\section*{Nitrogen vacancies in GaN under a metal--nitride buffer}

\paragraph{The annotated statement.} Singly ionised nitrogen vacancies alone balance the electrons in nondegenerate GaN. Let $n_1$ be the electron density in equilibrium with N$_2$ at 1 bar, and $n_M$ the density in equilibrium with a coexisting metal M and its nitride MN at the same temperature $T$. Then
\begin{equation}
\frac{n_M}{n_1}=\exp\left(-\frac{G_M}{2RT}\right),
\label{eq:claim}
\end{equation}
where $G_M<0$ is the standard molar Gibbs energy of the reaction M $+\,\frac12$N$_2\to$ MN. The comments below follow one assumption in this statement: that GaN keeps its gallium, so that no separate gallium phase forms while the buffer draws nitrogen out.

\paragraph{Conventions.} Pressures $p$ are N$_2$ pressures of an ideal gas, and $p^\circ=1$ bar. Pure M, MN, GaN and Ga have unit activity. GaN is so close to stoichiometry that its activity stays at one. The nitrogen potential is measured by the pure number
\begin{equation}
\lambda=\frac12\ln\frac{p}{p^\circ},
\label{eq:lambda}
\end{equation}
which is the chemical potential of atomic nitrogen in units of $RT$, counted from its value in N$_2$ at 1 bar. Where no gas is present, $p$ is the pressure that would be in equilibrium with the solids.

\paragraph{On ``balance the electrons'': the origin of the factor one half.} Take a neutral volume of GaN with $n$ vacancies and $n$ electrons per unit volume. Let $N_s$ be the density of nitrogen sites and $N_c$ the effective density of states of the conduction band. Both species are dilute and do not interact. Let $\varepsilon$ be the free energy, in units of $k_BT$ and without the mixing terms, of making one ionised vacancy with its electron at the band edge and its nitrogen atom in N$_2$ at 1 bar. The free energy density is then
\begin{equation}
\frac{f}{k_BT}=n\left[\varepsilon+\lambda+\ln\frac{n}{N_c}+\ln\frac{n}{N_s}-2\right].
\label{eq:free}
\end{equation}
Setting its derivative with respect to $n$ to zero gives
\begin{equation}
\varepsilon+\lambda+\ln\frac{n^2}{N_cN_s}=0,
\qquad\text{so}\qquad
\frac{n}{n_1}=e^{-\lambda/2}.
\label{eq:half}
\end{equation}
Each nitrogen atom that leaves creates two independent particles, a vacancy and an electron. Their densities are equal, so the square of $n$ answers to the nitrogen potential, and $n$ itself to half of it. In terms of pressure, $n\propto p^{-1/4}$.

\paragraph{On ``coexisting M and MN'': how two solids fix a pressure.} Equilibrium of M $+\,\frac12$N$_2\to$ MN with both solids pure requires
\begin{equation}
\lambda=\frac{G_M}{RT}.
\label{eq:buffer}
\end{equation}
The amounts of M and MN drop out as long as both are present. Inserting (\ref{eq:buffer}) in (\ref{eq:half}) gives (\ref{eq:claim}).

\paragraph{On ``in GaN'': where the assumption enters.} The step from (\ref{eq:free}) to (\ref{eq:half}) lets nitrogen leave one atom at a time while the gallium sublattice stays whole. The crystal can also lose complete formula units, with the nitrogen going to the buffer and the gallium going to a phase of its own. Whether it does so follows from the reaction Ga $+\,\frac12$N$_2\to$ GaN, whose standard molar Gibbs energy is $G_{\rm Ga}$. With GaN at unit activity, the gallium activity $a_{\rm Ga}$ obeys
\begin{equation}
\ln a_{\rm Ga}+\lambda=\frac{G_{\rm Ga}}{RT}.
\label{eq:gallium}
\end{equation}
A lower nitrogen potential therefore means a higher gallium activity. The buffer value (\ref{eq:buffer}) demands
\begin{equation}
a_{\rm Ga}=S\equiv\exp\left(\frac{G_{\rm Ga}-G_M}{RT}\right).
\label{eq:S}
\end{equation}
If $S>1$, gallium in the crystal has a higher chemical potential than pure gallium. Equation (\ref{eq:claim}) then describes a constrained equilibrium, in which nitrogen is exchanged freely but gallium is forbidden to separate.

\paragraph{On the reference state.} In N$_2$ at 1 bar, $\lambda=0$ and $a_{\rm Ga}=\exp(G_{\rm Ga}/RT)$. This is below one when $G_{\rm Ga}<0$. The density $n_1$ then belongs to GaN that is stable against loss of gallium, and the assumption bears on the buffer side of the ratio.

\paragraph{On Hf/HfN at 900 K: the size of $S$.} The model takes assumed Gibbs energies $G_{\rm Hf}$ = −290 kJ/mol for HfN and $G_{\rm Ga}$ = −30 kJ/mol for GaN. The numbers that follow are those of this model. The buffer would hold the N$_2$ pressure at 2.18 × 10⁻³⁴ bar, whereas GaN and pure gallium coexist at 3.29 × 10⁻⁴ bar. The gallium activity demanded by the buffer is $S$ = 1.23 × 10¹⁵. The assumption is thus violated in this setting: pure Hf, HfN and GaN do not form a stable trio.

\paragraph{On what happens instead.} Let gallium separate as a pure phase, and let the solids be sealed off from any supply of N$_2$. The reaction
\begin{equation}
\text{Hf}+\text{GaN}\to\text{HfN}+\text{Ga}
\label{eq:exchange}
\end{equation}
changes the Gibbs energy by $\xi\,(G_{\rm Hf}-G_{\rm Ga})$ after $\xi$ moles. Between pure phases there is no mixing term, so the change is linear in $\xi$. Its slope is −260 kJ/mol, and the reaction runs until one reactant is used up. If GaN is used up first, no crystal is left to be doped. If Hf is used up first, GaN, Ga and HfN remain. The second case is the one treated from here on.

\paragraph{On the correction: its derivation.} With pure gallium present, $a_{\rm Ga}=1$, and (\ref{eq:gallium}) gives $\lambda=G_{\rm Ga}/RT$. The nitrogen potential is now set by GaN and its own metal. Equation (\ref{eq:half}) becomes
\begin{equation}
\frac{n}{n_1}=\exp\left(-\frac{G_{\rm Ga}}{2RT}\right)
=S^{-1/2}\exp\left(-\frac{G_{\rm Hf}}{2RT}\right).
\label{eq:corrected}
\end{equation}
The correction is a factor $S^{-1/2}$ on the original result, or a term $-\frac12\ln S$ in the logarithm. HfN is still there, but it no longer coexists with pure hafnium. Its formation equilibrium requires a hafnium activity of
\begin{equation}
a_{\rm Hf}=\exp\left(\frac{G_{\rm Hf}-G_{\rm Ga}}{RT}\right)=\frac1S .
\label{eq:hafnium}
\end{equation}

\paragraph{On the correction: its size.} Equation (\ref{eq:claim}) predicts that the electron density rises by a factor of 2.60 × 10⁸. Equation (\ref{eq:corrected}) gives a factor of 7.42. The correction factor $S^{-1/2}$ is 2.85 × 10⁻⁸. On the logarithmic scale, $\ln(n/n_1)$ drops from 19.4 to 2.00. The correction removes most of the predicted rise, so it cannot be treated as a small perturbation of (\ref{eq:claim}).

\paragraph{On which Gibbs energy matters.} For a general metal M, with GaN in excess, the two cases $S\le1$ and $S>1$ combine into
\begin{equation}
\frac{n}{n_1}=\exp\left(-\frac{\max(G_M,G_{\rm Ga})}{2RT}\right).
\label{eq:max}
\end{equation}
The less negative of the two Gibbs energies decides. A nitride that binds nitrogen less strongly than GaN does, in the sense $G_M\ge G_{\rm Ga}$, leaves (\ref{eq:claim}) intact. Beyond that point, a more stable nitride brings no further electrons. For Hf/HfN, the corrected density is therefore insensitive to $G_{\rm Hf}$ as long as $G_{\rm Hf}<G_{\rm Ga}$. It does respond to $G_{\rm Ga}$: a shift of $G_{\rm Ga}$ by −10 kJ/mol multiplies the density by 1.95.

Where (\ref{eq:claim}) lets the electron density keep rising as $G_M$ becomes more negative, (\ref{eq:max}) holds it constant below $G_{\rm Ga}$. The plot shows both results for $n/n_1$ at 900 K, with $G_{\rm Ga}$ fixed at −30 kJ/mol. The curves coincide for $G_M\ge G_{\rm Ga}$ and have separated by a factor of 3.51 × 10⁷ at the value for Hf.

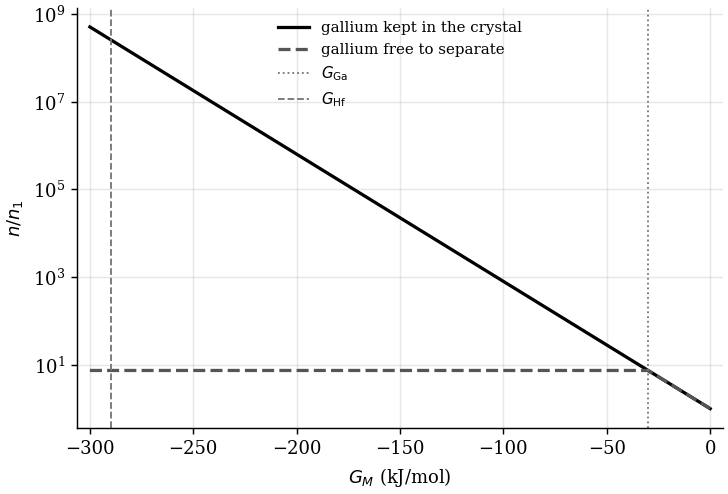

\paragraph{On ``nondegenerate'': a second premise that depends on the first.} Assume $n_1$ = 10¹² cm$^{-3}$ and a conduction-band mass $m^*$ of 0.2 free-electron masses. For a parabolic band,
\begin{equation}
N_c=2\left(\frac{m^*k_BT}{2\pi\hbar^2}\right)^{3/2},
\label{eq:Nc}
\end{equation}
which is 1.17 × 10¹⁹ cm$^{-3}$ at 900 K. The uncorrected result gives $n$ = 2.60 × 10²⁰ cm$^{-3}$. This exceeds $N_c$ and contradicts the Boltzmann statistics used in (\ref{eq:free}). The corrected result gives 7.42 × 10¹² cm$^{-3}$, less than a thousandth of $N_c$. With these assumed values, the separation of gallium restores the premise that the uncorrected formula breaks.

\paragraph{On where the nitrogen comes from.} Suppose that reaction (\ref{eq:exchange}) has made a HfN film of thickness $h$ = 5 nm, measured at room temperature. Rock-salt HfN has four formula units in a cube of edge $a$ = 4.524 \AA\ (room temperature, compiled by Seo, 2004). A stoichiometric film therefore holds
\begin{equation}
\Sigma=\frac{4h}{a^3}
\label{eq:budget}
\end{equation}
nitrogen atoms per unit area, which is 2.16 × 10¹⁶ cm$^{-2}$. A GaN layer 1000 nm thick with the corrected vacancy density contains 7.42 × 10⁸ vacancies per cm$^2$. Even if all of them were created by the film, they would supply a fraction of 3.44 × 10⁻⁸ of its nitrogen. The rest comes from GaN that has decomposed, and each of those nitrogen atoms leaves one gallium atom behind. The doping of the layer and the growth of the film are thus two separate accounts: vacancies record the nitrogen potential, while separated gallium records the amount of nitrogen transferred.

\paragraph{On gallium that is not pure.} Combining (\ref{eq:half}) and (\ref{eq:gallium}) without fixing the gallium activity gives
\begin{equation}
\frac{n}{n_1}=a_{\rm Ga}^{1/2}\exp\left(-\frac{G_{\rm Ga}}{2RT}\right).
\label{eq:general}
\end{equation}
The choice $a_{\rm Ga}=S$ returns (\ref{eq:claim}), and $a_{\rm Ga}=1$ returns (\ref{eq:corrected}). A crystal that is kept supersaturated with gallium, $1<a_{\rm Ga}<S$, lies between the two. Let the separated gallium instead form an ideal solution with a mole fraction $y$ of a metal that takes part in no other reaction. Then $a_{\rm Ga}=1-y$, and the density acquires the further factor
\begin{equation}
(1-y)^{1/2}=1-\frac y2+O(y^2).
\label{eq:alloy}
\end{equation}
For an assumed $y$ = 0.2, the square root is 0.894 and the linear form gives 0.900. A metal that dissolves gallium thus lowers the vacancy doping, because it allows GaN to coexist with the alloy at a higher nitrogen potential.

\paragraph{On the contact.} Let the vacancies be frozen in as a uniform density $n$ of fully ionised donors below a metal contact. In full depletion, with band bending $\phi$ in volts, permittivity $\epsilon$ and elementary charge $q$, integrating the field over the depletion width $W$ gives
\begin{equation}
\phi=\frac{qnW^2}{2\epsilon},
\qquad\text{so}\qquad
W\propto n^{-1/2}.
\label{eq:width}
\end{equation}
At equal $\phi$ and $\epsilon$, the correction $S^{-1/2}$ in $n$ widens the depletion layer by $S^{1/4}$, which is 5920 in the model. A barrier width inferred from (\ref{eq:claim}) would be too small by that factor. The nitrogen potential that belongs in a calculation of this contact is the one fixed by GaN and gallium.